# How does the 3p spin-orbit constant of a sodium model respond to changes?

## Operator and reference state

I take an electron of mass $m$ with potential energy $V(r)$. With $\nabla V=V'\mathbf r/r$, $\mathbf r\times\mathbf p=\hbar\mathbf l$ and $\boldsymbol\sigma=2\mathbf s$,

$$\frac{\hbar}{4m^2c^2}\,\boldsymbol\sigma\cdot(\nabla V\times\mathbf p)=\xi(r)\,\mathbf l\cdot\mathbf s,\qquad \xi=\frac{\hbar^2}{2m^2c^2}\frac{V'}{r}.$$

Since $\xi$ is radial and $2\,\mathbf l\cdot\mathbf s=\mathbf j^2-\mathbf l^2-\mathbf s^2$, this operator commutes with $\mathbf l^2$, $\mathbf s^2$, $\mathbf j^2$ and $j_z$. To first order it shifts a p level by $\zeta/2$ for $j=3/2$ and by $-\zeta$ for $j=1/2$, where

$$\zeta=\int_0^\infty P_{nl}^2\,\xi\,dr$$

and $P_{nl}$ is $r$ times the spin-free radial function, with $\int P_{nl}^2\,dr=1$.

In atomic units, with fine-structure constant $\alpha$, my model is

$$V=-\frac{1+(Z-1)e^{-r/a}}{r},\qquad \xi=\frac{\alpha^2}{2r^3}\left[1+(Z-1)\left(1+\frac ra\right)e^{-r/a}\right],$$

with $Z=11$ and an assumed screening length $a=0.5$ bohr. All numbers below are the model's.

I diagonalise the $l=1$ radial Hamiltonian on a grid uniform in $\ln r$ with step 0.2. Its second state, 3p, has $E=-1/(2\nu^2)=-0.126$ hartree, so $\nu=1.995$. The constant is $\zeta_0=2.50$ meV and the splitting is $3\zeta_0/2=3.75$ meV. The region $r<1$ bohr supplies 99% of $\zeta_0$.

## Predictions by reasoning

**Compress the potential.** I replace $V(r)$ by $\lambda^2V(\lambda r)$ with $\lambda=1.1$. The kinetic energy scales in the same way, so $P\to\sqrt\lambda\,P(\lambda r)$, while $\xi\to\lambda^4\xi(\lambda r)$. Hence $\zeta$ rises by the factor $\lambda^4$.

**Remove the screening.** For $a\to\infty$ the electron feels the bare nucleus at every radius, so I expect a rise. The hydrogenic 3p average $\langle r^{-3}\rangle=Z^3/81$ gives $\zeta=\alpha^2Z^4/162$.

**Excite 3p to 4p.** The integral is dominated by the core, where I assume that the shape of $P$ is independent of energy. Semiclassically its squared amplitude there is proportional to the orbital frequency, hence to the level spacing. At constant quantum defect $n-\nu$, that spacing is $dE/dn=\nu^{-3}$. I predict a fall by the factor $[\nu/(\nu+1)]^3$.

**Lengthen the screening to $a=0.55$ bohr.** The bracket in $\xi$ has the derivative $(Z-1)r^2e^{-r/a}/a^3>0$ with respect to $a$, so the force grows. The level also deepens, to first order by

$$\delta E=-(Z-1)\frac{\delta a}{a^2}\langle e^{-r/a}\rangle=−0.0106\ \text{hartree}.$$

Both point to a rise. If I assume that $\zeta\propto\nu^{-3}$ holds between the two potentials with the same coefficient, the factor is $(1+\delta E/E)^{3/2}$.

## Calculation

For each change I recompute the orbital and the integral.

| Change | Predicted $\zeta/\zeta_0$ | Calculated $\zeta/\zeta_0$ |
|---|---|---|
| Compression | 1.46 | 1.46 |
| No screening | 52.4 | 52.4 |
| 3p to 4p | 0.295 | 0.304 |
| Longer screening | 1.13 | 1.62 |

All four signs are right. The first two predictions are reproduced, and the 4p estimate holds to within a tenth.

The last estimate is too small, so I separate force from orbital. With the old orbital and the new $\xi$, the constant rises by 1.1%, less than a tenth of the full increase. Near the nucleus, at $r=0.0067$ bohr, $P^2$ grows by the factor 1.66, which matches the calculated ratio to within a tenth. Yet $\nu^{-3}$, taken from the recomputed energy, grows by the smaller factor 1.17. The response to this change of screening is therefore carried mainly by the amplitude near the nucleus, and my assumption of an unchanged coefficient caused the underestimate.

Near the nucleus $\xi$ hardly changes, while $P^2$ grows by nearly the same factor as $\zeta$, well above the factor for $\nu^{-3}$. The figure shows $\xi$ and the 3p density $P^2$ against $r$, each as its value for $a=0.55$ bohr divided by that for $a=0.5$ bohr, with $Z=11$ fixed. The horizontal lines mark the corresponding ratios of $\zeta$ and $\nu^{-3}$.

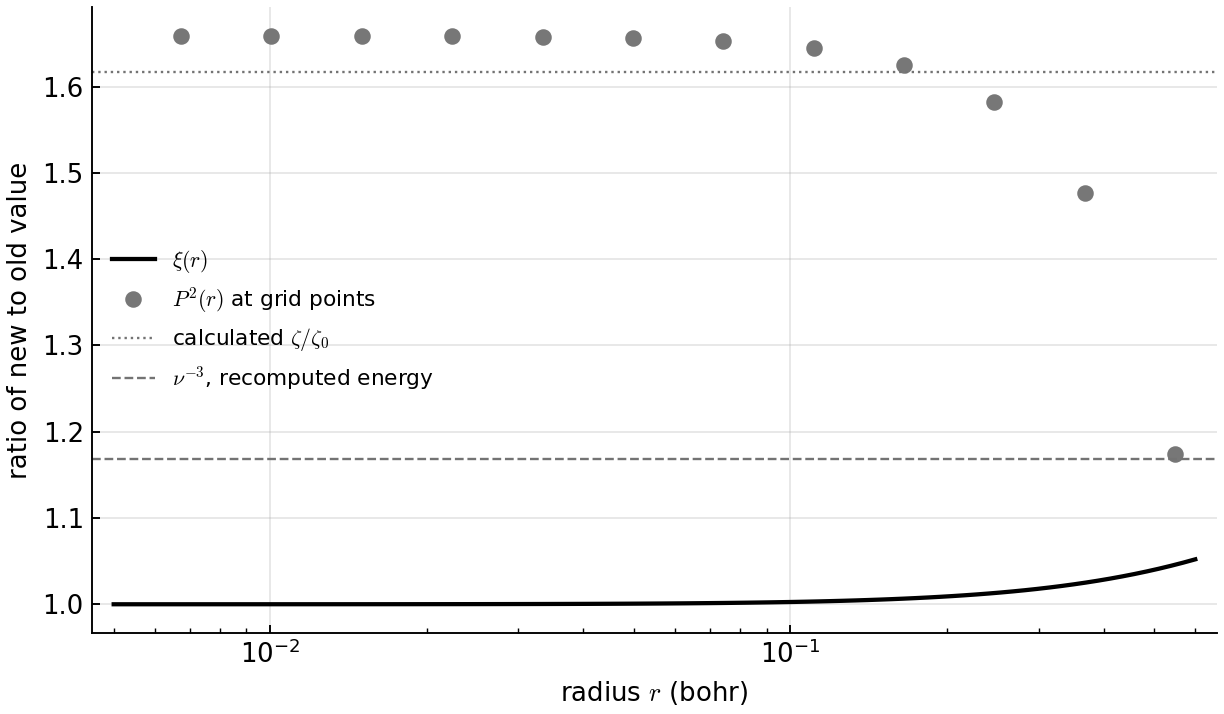

